Fermi-level pinning by amphoteric carbon in N-rich GaN

PROBLEM

I take a model of wurtzite GaN that grows at T = 1300 K in equilibrium with reservoirs of gallium, nitrogen and carbon. Carbon enters on nitrogen sites as an acceptor, C_N⁻ or C_N⁰, and on gallium sites as a donor, C_Ga⁺. These three centres, electrons and holes make up the model; I exclude complexes, native defects, other impurities and carbon precipitates. The crystal is uniform and neutral, the centres are dilute and do not interact, and the carriers obey Boltzmann statistics in parabolic bands.

I measure electron energies, including the Fermi level E_F, upward from the valence-band maximum. I measure the chemical potentials Δμ_N and Δμ_Ga from their values in the N-rich limit, the upper end of the allowed range of μ_N, so that Δμ_N ≤ 0. I measure Δμ_C from the value set by a reference carbon supply. A formation energy is the free energy needed to form one centre on a given site and in a given internal state.

The following are assumed parameters of the model, and the numerical results belong to that model.

• Formation energy of C_N⁻ at T, for E_F = 0 and Δμ_N = Δμ_C = 0: E_A° = 2.6 eV.
• Formation energy of C_Ga⁺ under the same conditions: E_D° = −0.2 eV.
• Acceptor level, the Fermi level at which C_N⁰ and C_N⁻ have equal formation energies: ε = 0.9 eV.
• Degeneracies: g_A = 1 for C_N⁻, g_D = 1 for C_Ga⁺ and g₀ = 4 for C_N⁰.
• Density of sites on each sublattice: N_s = 4 × 10²² cm⁻³.
• Band gap at the growth temperature: E_g = 3.0 eV.
• Density-of-states masses, in units of the free-electron mass: 0.2 for the conduction band and 1.5 for the valence band.

For the crystal cooled to T₁ = 300 K I use a band gap of 3.44 eV (compiled value, Wing 2021). I assume that ε, the degeneracies and the masses are the same at both temperatures.

(a) Derive the Fermi level E_pin at which C_N⁻ and C_Ga⁺ neutralise each other, and find how it depends on Δμ_C and Δμ_N.

(b) Evaluate E_pin and the carbon concentrations in the N-rich limit at the reference carbon supply.

(c) Include the free carriers and find the condition under which E_F stays close to E_pin.

(d) Find E_F for Δμ_C = 0.2, −0.4 and −0.9 eV in the N-rich limit. Then find it for Δμ_N = −0.2 and −0.4 eV at the reference carbon supply, taking both values to lie within the stability range of the crystal.

(e) Cool the crystal of (b) to T₁ with every carbon atom frozen on its site, and find the new Fermi level.

SOLUTION

(a) The pinned level

To make C_N I return one N atom to its reservoir and take one C atom from the carbon reservoir, which adds μ_N − μ_C to the cost. To make C_Ga I return a Ga atom instead, which adds μ_Ga − μ_C. A centre of charge number q has passed q electrons to the electron reservoir, which adds qE_F. Equilibrium with the crystal fixes the sum μ_Ga + μ_N at a given temperature, so Δμ_Ga = −Δμ_N. The formation energies are therefore

E_f(C_N⁻) = E_A − E_F, with E_A = E_A° + Δμ_N − Δμ_C,   (1)

E_f(C_Ga⁺) = E_D + E_F, with E_D = E_D° − Δμ_N − Δμ_C.   (2)

Here E_A and E_D are the formation energies at E_F = 0. By the definition of ε, the neutral acceptor has E_f(C_N⁰) = E_A − ε.

Let centres of formation energy E_f and degeneracy g occupy a fraction x of a sublattice. With k the Boltzmann constant, their free energy per site, including the entropy of mixing, is

x E_f − kT [x ln g − x ln x − (1 − x) ln(1 − x)].

Setting the derivative with respect to x to zero gives x/(1 − x) = g exp(−E_f/kT). For x ≪ 1 the concentration is then N_s g exp(−E_f/kT), and so

[C_N⁻] = N_s g_A exp[−(E_A − E_F)/kT],
[C_Ga⁺] = N_s g_D exp[−(E_D + E_F)/kT].   (3)

The first rises with E_F and the second falls, so they cross once. When these two centres dominate the charge balance, neutrality puts the Fermi level at that crossing. I equate the two lines of (3) and take logarithms:

ln g_A − (E_A − E_pin)/kT = ln g_D − (E_D + E_pin)/kT.

Solving for the level gives

E_pin = (E_A − E_D)/2 + (kT/2) ln(g_D/g_A).   (4)

Inserting E_A and E_D from (1) and (2), I obtain

E_pin = (E_A° − E_D°)/2 + Δμ_N + (kT/2) ln(g_D/g_A).   (5)

The pinned level is independent of the carbon chemical potential and rises one-for-one with the nitrogen chemical potential.

I can read both properties from the reaction that moves a carbon atom from one sublattice to the other:

C_N⁻ + N(reservoir) ⇌ C_Ga⁺ + Ga(reservoir) + 2e⁻.

No carbon is exchanged with its reservoir, so μ_C drops out. The difference μ_N − μ_Ga changes by 2Δμ_N, and two electrons share this change, so E_F moves by Δμ_N.

Putting (4) back into either line of (3) gives the common concentration of the two charged centres:

c_pin = N_s √(g_A g_D) exp[−(E_A + E_D)/(2kT)]
      = N_s √(g_A g_D) exp[−(E_A° + E_D°)/(2kT)] exp(Δμ_C/kT).   (6)

Here Δμ_N has cancelled. At fixed temperature the nitrogen potential thus sets the position of the pinned level, and the carbon potential sets the concentration of the charges that hold it.

The neutral acceptors count towards the carbon content but carry no charge. Their ratio to the ionised acceptors is

r = [C_N⁰]/[C_N⁻] = (g₀/g_A) exp[(ε − E_F)/kT].   (7)

(b) Numbers in the N-rich limit

At the growth temperature kT = 0.1120 eV. With g_D = g_A the degeneracy term vanishes; each doubling of g_D/g_A would raise the level by (kT/2) ln 2 = 38.8 meV. For Δμ_N = 0, equation (5) gives

E_pin = [2.6 eV − (−0.2 eV)]/2 = 1.400 eV.

At this Fermi level and Δμ_C = 0 both charged centres have the formation energy (E_A° + E_D°)/2 = 1.200 eV. From (6),

c_pin = 4 × 10²² cm⁻³ × exp(−1.200 eV / 0.1120 eV) = 8.91 × 10¹⁷ cm⁻³.

Equation (7) at E_F = E_pin gives r = 0.0461, so [C_N⁰] = 4.11 × 10¹⁶ cm⁻³. The total carbon concentration is (2 + r) c_pin = 1.82 × 10¹⁸ cm⁻³.

(c) Neutrality with free carriers

The carrier concentrations are

n = N_c exp[−(E_g − E_F)/kT],   p = N_v exp(−E_F/kT).

Each effective density of states is 2[m*kT/(2πħ²)]^(3/2), where m* is the density-of-states mass of that band. At T this gives N_c = 2.02 × 10¹⁹ cm⁻³ and N_v = 4.16 × 10²⁰ cm⁻³. The full neutrality condition is

[C_N⁻] + n = [C_Ga⁺] + p.   (8)

I write n_pin and p_pin for the carrier concentrations at E_F = E_pin, and set u = (E_F − E_pin)/kT. Both negative species vary as exp(u) and both positive species as exp(−u), so (8) becomes

(c_pin + n_pin) exp(u) = (c_pin + p_pin) exp(−u).

Its solution is

E_F = E_pin + (kT/2) ln[(c_pin + p_pin)/(c_pin + n_pin)].   (9)

The logarithm equals ln(1 + p_pin/c_pin) − ln(1 + n_pin/c_pin). Since 0 ≤ ln(1 + y) ≤ y for y ≥ 0, I have the bound

|E_F − E_pin| ≤ (kT/2) max(n_pin, p_pin)/c_pin.

The Fermi level is therefore pinned when c_pin is much larger than both n_pin and p_pin.

For the crystal of (b), n_pin = 1.27 × 10¹³ cm⁻³ and p_pin = 1.55 × 10¹⁵ cm⁻³. The larger of the two is p_pin, with p_pin/c_pin = 0.00174. Equation (9) places E_F above E_pin by 0.0968 meV, which is less than a thousandth of kT.

To see how firmly the level is held I differentiate (9) at fixed T. A change of Δμ_C multiplies c_pin by exp(Δμ_C/kT) and leaves E_pin, n_pin and p_pin unchanged. A change of Δμ_N leaves c_pin unchanged, shifts E_pin by Δμ_N, and multiplies n_pin by exp(Δμ_N/kT) and p_pin by exp(−Δμ_N/kT). I define

f_D = c_pin/(c_pin + p_pin),   f_A = c_pin/(c_pin + n_pin),

which are the shares of the positive and of the negative charge that sit on carbon. The two slopes are then

s_C = ∂E_F/∂Δμ_C = (f_D − f_A)/2,
s_N = ∂E_F/∂Δμ_N = 1 − (1 − f_D)/2 − (1 − f_A)/2 = (f_D + f_A)/2.   (10)

As both shares approach 1, s_C tends to 0 and s_N tends to 1, in agreement with (5).

(d) Changing the chemical potentials

I evaluate (5), (6), (9) and (10) for each condition. The first row is the crystal of (b).

Δμ_N (eV) | Δμ_C (eV) | c_pin (cm⁻³) | E_pin (eV) | E_F (eV) | s_C | s_N
0 | 0 | 8.91 × 10¹⁷ | 1.4000 | 1.4001 | -0.0009 | 0.9991
0 | 0.2 | 5.31 × 10¹⁸ | 1.4000 | 1.4000 | -0.0001 | 0.9999
0 | −0.4 | 2.51 × 10¹⁶ | 1.4000 | 1.4033 | -0.0289 | 0.9706
0 | −0.9 | 2.89 × 10¹⁴ | 1.4000 | 1.5014 | -0.4006 | 0.5574
−0.2 | 0 | 8.91 × 10¹⁷ | 1.2000 | 1.2006 | -0.0051 | 0.9949
−0.4 | 0 | 8.91 × 10¹⁷ | 1.0000 | 1.0034 | -0.0292 | 0.9708

Between Δμ_C = −0.4 eV and 0.2 eV, c_pin grows by a factor of 212 while E_F falls by 3.3 meV. At Δμ_C = −0.9 eV, c_pin is smaller than p_pin. Holes then carry most of the positive charge, and E_F lies 101 meV above E_pin.

I take c_pin = p_pin, where f_D = 1/2, as the boundary between these two regimes. By (6), in the N-rich limit it lies at

Δμ_C = kT ln(1.55 × 10¹⁵ cm⁻³ / 8.91 × 10¹⁷ cm⁻³) = −0.712 eV.

There (9) gives E_F − E_pin = (kT/2) ln[2/(1 + n_pin/p_pin)] = 38.4 meV. In the limit c_pin → 0, E_pin cancels from (9) and the Fermi level tends to the intrinsic level,

E_i = E_g/2 + (kT/2) ln(N_v/N_c) = 1.669 eV.

The last two rows show the response to nitrogen. Going from the N-rich limit to Δμ_N = −0.4 eV lowers E_F by 0.397 eV, a mean slope of 0.992. At that point (7) gives r = 1.59, so neutral acceptors outnumber ionised ones. They do not enter (8), and E_F remains within 3.4 meV of E_pin. Because Δμ_N ≤ 0, equation (5) also shows that the N-rich limit gives the highest pinned level at this temperature.

Equation (9) joins the pinned and the intrinsic regimes, as I show by plotting E_F against Δμ_C at T = 1300 K for Δμ_N = 0, −0.2 and −0.4 eV. With ample carbon each curve is flat at its own E_pin, which shifts one-for-one with Δμ_N; with little carbon all three rise to E_i = 1.669 eV. The vertical line marks c_pin = p_pin in the N-rich limit, at Δμ_C = −0.712 eV, and at lower Δμ_N the plateau begins at a higher Δμ_C because p_pin is larger.

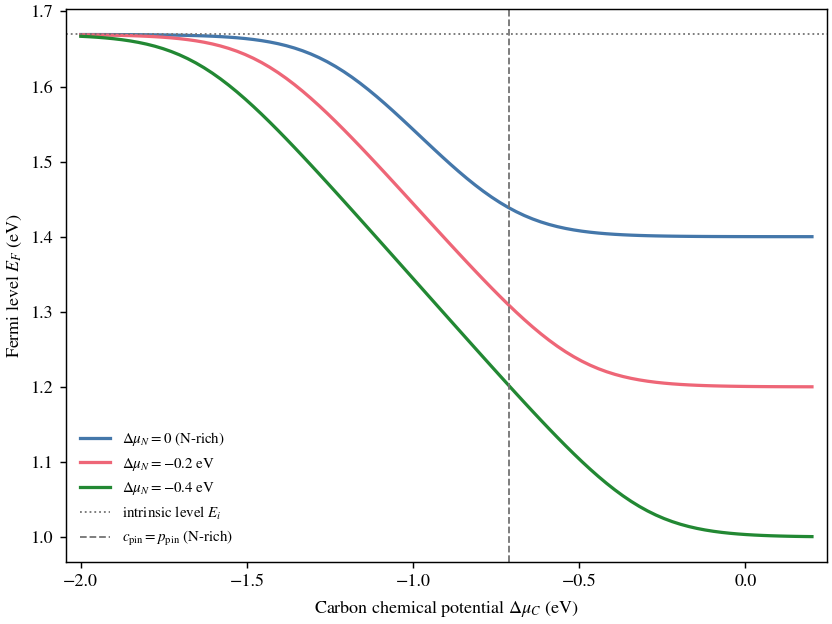

I check the statistical premises over all six rows. The largest fraction of nitrogen sites filled by carbon is 1.4 × 10⁻⁴, and the largest fraction of gallium sites is 1.3 × 10⁻⁴, so the centres are dilute. The smallest distance from E_F to a band edge is 9.0 kT, so the carriers are non-degenerate.

(e) Cooling with frozen sites

Equation (4) rests on carbon being free to change sublattice. Once the atoms are frozen, the conserved quantities are the two site totals, which I take from the growth state with u from (9):

N_a = [C_N⁻] + [C_N⁰] = c_pin (1 + r) exp(u) = 9.330 × 10¹⁷ cm⁻³,
N_d = [C_Ga⁺] = c_pin exp(−u) = 8.904 × 10¹⁷ cm⁻³.

By (8) their difference is

N_a − N_d = [C_N⁰] + p − n = 4.26 × 10¹⁶ cm⁻³,

with the three terms evaluated at the growth temperature. The difference is positive, so the cooled crystal has more acceptors than donors.

At T₁ I first omit the free carriers from the charge balance and check them afterwards. The donor has the single charge state C_Ga⁺ in this model, so neutrality requires [C_N⁻] = N_d and leaves [C_N⁰] = N_a − N_d. Equation (7) describes the exchange of electrons between the two acceptor states and still applies with frozen atoms. Solving it at T₁, where kT₁ = 0.02585 eV, gives

E_F(T₁) = ε + kT₁ ln[(g₀/g_A) N_d/(N_a − N_d)] = 1.014 eV.   (11)

With N_v = 4.61 × 10¹⁹ cm⁻³ at T₁, this level gives p = 420 cm⁻³, a fraction 9.8 × 10⁻¹⁵ of N_a − N_d. With the gap of 3.44 eV the electron concentration is smaller still, so the omission of both carriers is consistent.

If I also omit the carriers at the growth temperature, then N_d/(N_a − N_d) = 1/r, with r evaluated at E_pin. The degeneracies cancel between (7) and (11), which leaves

E_F(T₁) ≈ ε + (T₁/T)(E_pin − ε) = 1.015 eV.

This differs from (11) by 0.97 meV. In the model, the N-rich crystal thus grows with its Fermi level pinned 1.40 eV above the valence-band maximum. On cooling with frozen sites, the level moves towards the acceptor level and reaches 1.01 eV at 300 K.